\section*{Q-function policy iteration for a copper plating bath}

\paragraph{Problem.}
In a model copper plating bath, $x_k$ holds the deviations of the accelerator and suppressor concentrations from target ($n=2$, in mg/L), measured without error before run $k$. The input $u_k$ holds the unconstrained deviations of two doses from nominal ($m=2$, in mL). The dynamics and the dimensionless cost per run are
\begin{equation}
x_{k+1}=Ax_k+Bu_k+w_k,\qquad c(x,u)=s\,x^Tx+r\,u^Tu,
\end{equation}
with independent, zero-mean disturbances $w_k$ of covariance $\sigma^2I$. All parameters are assumed:
\begin{equation}
A=\begin{pmatrix}0.90&0\\ -0.05&0.95\end{pmatrix},\qquad
B=\begin{pmatrix}0.10&0.02\\ 0&0.20\end{pmatrix}\frac{\mathrm{mg/L}}{\mathrm{mL}},
\end{equation}
$s=1.0\,(\mathrm{mg/L})^{-2}$, $r=0.04\,\mathrm{mL}^{-2}$ and $\sigma=0.2$ mg/L.

(a) Find the Q-function of a stabilising policy $u=-K_jx$ and count its coefficients. (b) Show that policy iteration keeps stability and converges quadratically to the Riccati gain. (c) Iterate from $K_0=0$.

\paragraph{Solution.}
(a) Stabilising means that all eigenvalues of $A_j=A-BK_j$ lie inside the unit circle. With $\lambda_j$ the mean cost per run, $x'=Ax+Bu+w$, and brackets averaging over $w$, the Q-function obeys Bellman's equation
\begin{equation}
Q_j(x,u)+\lambda_j=c(x,u)+\langle Q_j(x',-K_jx')\rangle,\qquad Q_j(0,0)=0.
\end{equation}
Insert $Q_j=z^THz$, where $z$ stacks $x$ and $u$, and write $Q_j(x,-K_jx)=x^TP_jx$. Matching terms gives
\begin{equation}
H=\begin{pmatrix}H_{xx}&H_{ux}^T\\ H_{ux}&H_{uu}\end{pmatrix}
=\begin{pmatrix}sI+A^TP_jA&A^TP_jB\\ B^TP_jA&rI+B^TP_jB\end{pmatrix},\qquad
\lambda_j=\sigma^2\operatorname{tr}P_j.
\end{equation}
The symmetric $H$ has $(n+m)(n+m+1)/2=10$ coefficients; noise adds the constant $\lambda_j$. Setting $u=-K_jx$ yields the Lyapunov equation
\begin{equation}\label{eq:lyap}
P_j=sI+rK_j^TK_j+A_j^TP_jA_j,
\end{equation}
whose unique solution satisfies $P_j\succeq sI$ in the semidefinite order.

(b) Minimising $Q_j$ over $u$, with $G_j=H_{uu}\succeq rI$, gives
\begin{equation}\label{eq:gain}
K_{j+1}=H_{uu}^{-1}H_{ux}=G_j^{-1}B^TP_jA.
\end{equation}
Policy iteration is therefore the matrix iteration \eqref{eq:lyap}, \eqref{eq:gain}. For any gain $L$, completing the square gives
\begin{equation}\label{eq:square}
\begin{split}
&sI+rL^TL+(A-BL)^TP_j(A-BL)\\
&\qquad=\mathcal R(P_j)+(L-K_{j+1})^TG_j(L-K_{j+1}),
\end{split}
\end{equation}
where $\mathcal R(P)=sI+A^TPA-A^TPB(rI+B^TPB)^{-1}B^TPA$. Subtracting the cases $L=K_j$ and $L=K_{j+1}$ leaves
\begin{equation}
P_j-A_{j+1}^TP_jA_{j+1}=sI+rK_{j+1}^TK_{j+1}+N_j,
\end{equation}
with $N_j=(K_j-K_{j+1})^TG_j(K_j-K_{j+1})\succeq0$. Both $P_j$ and the right side are positive definite, so $K_{j+1}$ is stabilising by Lyapunov's theorem. Subtracting \eqref{eq:lyap} at $j+1$ gives
\begin{equation}
P_j-P_{j+1}=\sum_{i\ge0}(A_{j+1}^T)^iN_jA_{j+1}^i\succeq0.
\end{equation}
Decreasing and bounded below, $P_j$ converges, and so does $K_j$. The limits, marked by stars, satisfy the Riccati equation $P_*=\mathcal R(P_*)$, and \eqref{eq:lyap} shows that $K_*$ is stabilising.

Put $\Delta_j=K_j-K_*$ and $D_j=P_j-P_*$. Subtracting the limit of \eqref{eq:square}, with $L=K_j$, from \eqref{eq:lyap}, and using \eqref{eq:gain}, gives
\begin{equation}
D_j=A_j^TD_jA_j+\Delta_j^TG_*\Delta_j,\qquad
\Delta_{j+1}=G_j^{-1}B^TD_jA_*.
\end{equation}
Since $s\sum_i(A_j^T)^iA_j^i\preceq P_j\preceq P_0$, we have $D_j\preceq\|G_*\|\,\|\Delta_j\|^2P_0/s$, with Frobenius norms. Convergence is thus quadratic:
\begin{equation}
\|\Delta_{j+1}\|\le C\|\Delta_j\|^2,\qquad
C=\frac{\|B\|\,\|A_*\|\,\|G_*\|\,\|P_0\|}{rs}.
\end{equation}

(c) The triangular $A$ has eigenvalues 0.90 and 0.95, so $K_0=0$ is stabilising. Solving \eqref{eq:lyap} gives the ten coefficients and the first improved gain:
\begin{align}
H_{xx}=P_0&=\begin{pmatrix}6.99&-3.36\\ -3.36&10.3\end{pmatrix}(\mathrm{mg/L})^{-2},\\
H_{ux}&=\begin{pmatrix}0.646&-0.319\\ -0.578&1.88\end{pmatrix}\mathrm{mL}^{-1}(\mathrm{mg/L})^{-1},\\
H_{uu}&=\begin{pmatrix}0.110&-0.0532\\ -0.0532&0.426\end{pmatrix}\mathrm{mL}^{-2},\\
K_1&=\begin{pmatrix}5.56&-0.812\\ -0.663&4.32\end{pmatrix}\frac{\mathrm{mL}}{\mathrm{mg/L}}.
\end{align}
Continuing, with $K_6$ standing for $K_*$:
\begin{center}
\begin{tabular}{cccc}
\hline
$j$ & $\lambda_j$ & $\|\Delta_j\|$ & $\|\Delta_j\|/\|\Delta_{j-1}\|^2$\\
 & & mL/(mg/L) & (mg/L)/mL\\
\hline
0 & $0.68984$ & $4.28$ & --\\
1 & $0.17454$ & $2.92$ & $0.160$\\
2 & $0.14874$ & $0.461$ & $0.0541$\\
3 & $0.14793$ & $0.0181$ & $0.0850$\\
4 & $0.14793$ & $3.09 \times 10^{-5}$ & $0.0944$\\
\hline
\end{tabular}
\end{center}
The ratios lie below $C=6.20$ (mg/L)/mL. The model bath's Riccati gain,
\begin{equation}
K_*=\begin{pmatrix}3.15&-0.280\\ -0.0551&2.88\end{pmatrix}\frac{\mathrm{mL}}{\mathrm{mg/L}},
\end{equation}
lowers the mean cost per run from $0.690$ under nominal dosing to $0.148$.

The computed errors $\|\Delta_{j+1}\|$ are compared with the bound $C\|\Delta_j\|^2$ in the figure, on logarithmic axes where the iteration from $K_0=0$ runs from right to left. The four steps lie near the line of slope 2 drawn with the last tabulated ratio, 0.0944 (mg/L)/mL, as expected for quadratic convergence. The bound has the same slope but is conservative, exceeding the error of the last step by a factor of about 66.

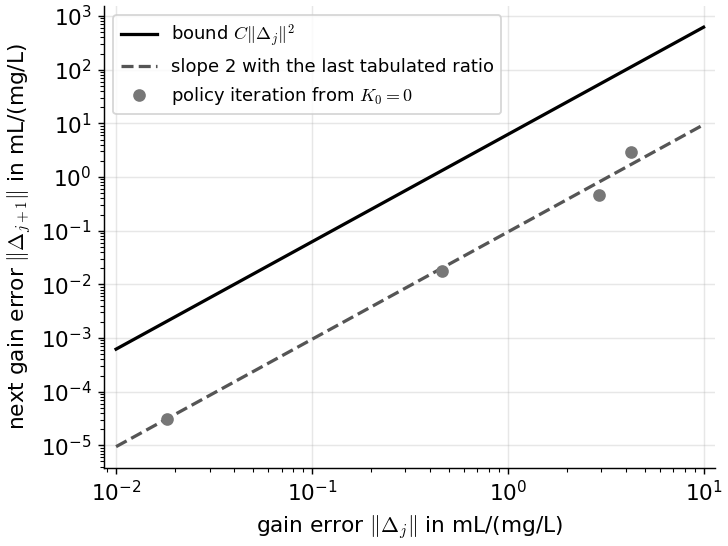

